**Three copies of a step in a frozen random potential**

**Model and conventions**

An atomic step on a vicinal semiconductor surface runs along y from 0 to L, with transverse position x(y) and both ends held at x = 0. Its slope is small and it has no overhangs, so its energy is

E[x] = ∫₀ᴸ dy [ (g/2)(dx/dy)² + V(x(y), y) ].

Here g is the step stiffness, an energy per length. Frozen impurities give a Gaussian potential V with zero mean and covariance

⟨V(x,y) V(x′,y′)⟩ = Δ δ(x−x′) δ(y−y′).

Angle brackets denote the average over impurities, and Δ has the unit of energy squared. The partition function at temperature T is Z, and the free energy is F = −kT ln Z. Let W = Z/⟨Z⟩, so that ⟨W⟩ = 1. The correlation width of V in x is taken to zero after this division.

**From disorder to attraction**

The moment ⟨Zⁿ⟩ describes n copies of the step in the same potential. For a Gaussian variable v of zero mean, ⟨exp(−v)⟩ = exp(⟨v²⟩/2). Averaging therefore produces the weight

exp{ [Δ/(2(kT)²)] Σᵢⱼ ∫ dy δ(xᵢ−xⱼ) }.

The terms with i = j are the same constant for every copy and cancel in W. Each pair i < j occurs twice in the double sum, so its attraction has strength Δ/(kT)².

The elastic weight generates diffusion in x with coefficient D = kT/(2g). The copies thus evolve along y with exp(−yDH), where

H = −Σᵢ ∂²/∂xᵢ² − 2c Σᵢ<ⱼ δ(xᵢ−xⱼ), c = gΔ/(kT)³.

The lowest energy Eₙ of H controls long steps: ln⟨Wⁿ⟩ grows as −DEₙL, while the free motion of the centre of mass and the division by ⟨Z⟩ⁿ contribute powers of L. It is convenient to use the dimensionless length ℓ = Dc²L and the growth rate Gₙ = lim ln⟨Wⁿ⟩/ℓ = −Eₙ/c² for ℓ → ∞.

**One, two and three copies**

One copy is free, so E₁ = 0.

For two copies, set r = x₂ − x₁. With the centre of mass at rest, H becomes −2∂²/∂r² − 2cδ(r). The delta function requires the slope of ψ to jump by −cψ at r = 0. The bound state is ψ = exp(−c|r|/2), with E₂ = −c²/2.

For three copies, try

ψ = exp[ −(c/2)(|x₁−x₂| + |x₂−x₃| + |x₁−x₃|) ].

In the sector x₁ < x₂ < x₃ this is exp[c(x₁−x₃)], so −Σ∂²ψ/∂xᵢ² = −2c²ψ. At x₂ = x₁ the contact condition is (∂/∂x₂ − ∂/∂x₁)ψ = −cψ, and it is satisfied; the contact x₃ = x₂ works in the same way. Since ψ is positive and normalisable in the relative coordinates, it is the ground state, with E₃ = −2c².

The three growth rates are G₁ = 0, G₂ = 1/2 and G₃ = 2.

**Two copies at finite length**

Let K(L) be the weight for the two copies to return to r = 0, and K₀(L) = 1/√(8πDL) its value without attraction. Summing over contacts gives

K(L) = K₀(L) + 2cD ∫₀ᴸ dy K₀(L−y) K(y).

A Laplace transform with variable p turns this into K̃ = 1/(√(8Dp) − 2cD). Its pole lies at p = Dc²/2 = −DE₂. Inverting and dividing by K₀ gives, with q = ℓ/2,

⟨W²⟩ = 1 + √(πq) e^q [1 + erf(√q)].

For large q this tends to 2√(πq) e^q, which confirms G₂ = 1/2.

For numbers, take T = 900 K, an assumed stiffness g = 0.1 eV/nm and an assumed disorder strength √Δ = 0.04 eV. These parameters define a model step. They give D = 0.388 nm, c = 0.343 nm⁻¹ and a disorder length 1/(Dc²) = 21.9 nm.

- L = 10 nm: q = 0.228, ⟨W²⟩ = 2.60, large-q form 2.13.
- L = 80 nm: q = 1.82, ⟨W²⟩ = 29.9, large-q form 29.7.
- L = 640 nm: q = 14.6, ⟨W²⟩ = 2.96 × 10⁷, large-q form 2.96 × 10⁷.

The ratio of the two values falls towards 1 along the list.

**The exponent 1/3 from three copies**

The growth rates fix the free-energy exponent once a scaling premise is added. Suppose that for large ℓ

ln W = −aℓ + ℓ^β χ, β > 0,

where χ is a random variable with a nondegenerate distribution independent of ℓ. Suppose also that ln⟨exp(sχ)⟩ grows as A s^m for large s, with A ≠ 0, and that this form may be used at s = nℓ^β.

Then ln⟨Wⁿ⟩ = −anℓ + A n^m ℓ^(βm) to leading order. If βm were below 1, Gₙ would be −an, which cannot equal both 0 and 1/2 for n = 1 and 2. If βm were above 1, Gₙ would diverge. Hence βm = 1 and

Gₙ = A n^m − an.

The value G₁ = 0 gives a = A. The other two give A(2^m − 2) = 1/2 and A(3^m − 3) = 2, whose ratio is the condition

3^m − 4·2^m + 5 = 0.

Divided by 2^m, the left side is (3/2)^m + 5·2^(−m) − 4. This is strictly convex in m, so it has at most two zeros, and they are m = 1 and m = 3. The first would make G₂ vanish. Therefore

m = 3, A = a = 1/12, β = 1/3.

Which exponent m carries the form A(n^m − n) through all three growth rates? The curves for m = 2, 3 and 4 are drawn with A chosen so that each passes through G₁ = 0 and G₂ = 1/2. At n = 3 the curve for m = 2 lies below G₃ = 2 and the curve for m = 4 lies above it, while the curve for m = 3 meets it.

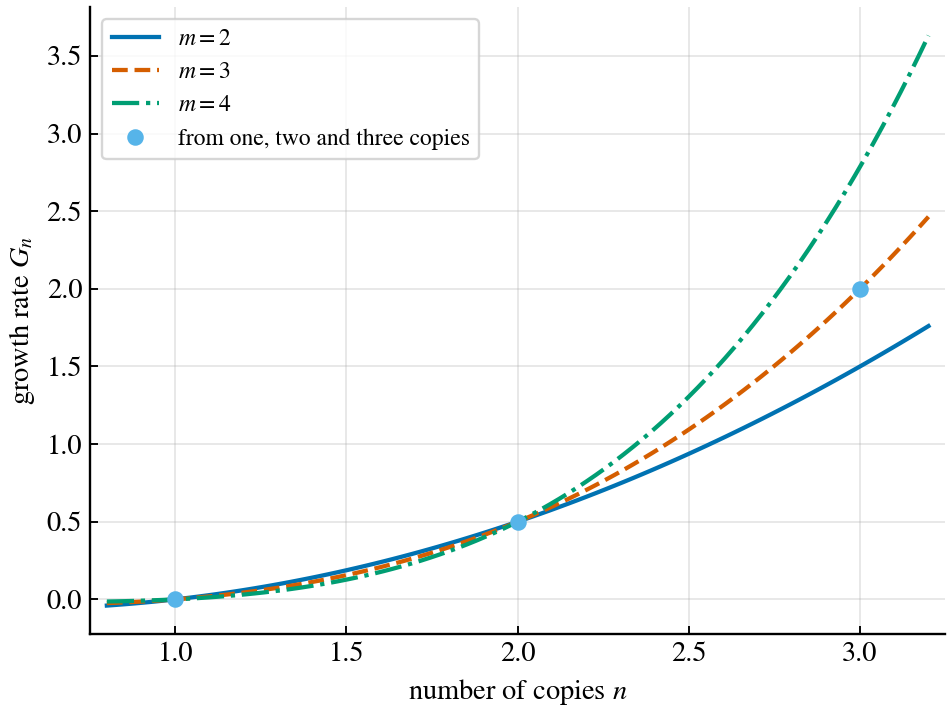

Free-energy fluctuations thus scale as L^θ with θ = 1/3. Their scale is

δF = kT ℓ^(1/3) = [gΔ²L/(2(kT)²)]^(1/3).

**Comparison with n copies**

The Bethe-ansatz bound state for any integer n ≥ 2 is ψ = exp[−(c/2) Σᵢ<ⱼ |xᵢ−xⱼ|]. In the sector x₁ < … < xₙ the coefficient of xⱼ in the exponent is −(c/2)(2j−n−1). Neighbouring coefficients differ by −c, as the contact condition requires. Summing the squares gives

Eₙ = −(c²/4) Σⱼ (2j−n−1)² = −c² n(n²−1)/12.

Hence Gₙ = (n³−n)/12, which is the function already fixed by three copies.

The cubic term describes large s, whereas the cumulants of χ are derivatives at s = 0. It therefore sets the exponent under the scaling premise but leaves the variance of χ undetermined. A probability density falling as exp(−(4/3)χ^(3/2)) at large positive χ reproduces it: the exponent sχ − (4/3)χ^(3/2) has its maximum at χ = s²/4, with value s³/12. At s = nℓ^(1/3) this maximum lies at χ = n²ℓ^(2/3)/4, which grows with ℓ. With this tail, the integer moments are dominated by rare impurity arrangements of low free energy.

**Tilt symmetry and wandering**

Now move the end at y = L to x = X, and write x(y) = u(y) + Xy/L with u(0) = u(L) = 0. The cross term in the elastic energy integrates to zero, leaving the extra energy gX²/(2L). The sheared potential V(u + Xy/L, y) has the same covariance as V(u, y). The free energy therefore has the same distribution as before, shifted by gX²/(2L).

Take the wandering scale X ∝ L^ζ to be the displacement at which this elastic cost equals δF. Comparing powers of L gives 2ζ − 1 = θ, so

ζ = 2/3, X = √(2L δF/g).

For the model step, L = 640 nm gives δF = 239 meV and X = 55.3 nm. At L = 5120 nm, eight times longer, the scales are δF = 478 meV and X = 221 nm. The energy scale has doubled and the wandering scale has grown fourfold, as the exponents 1/3 and 2/3 require.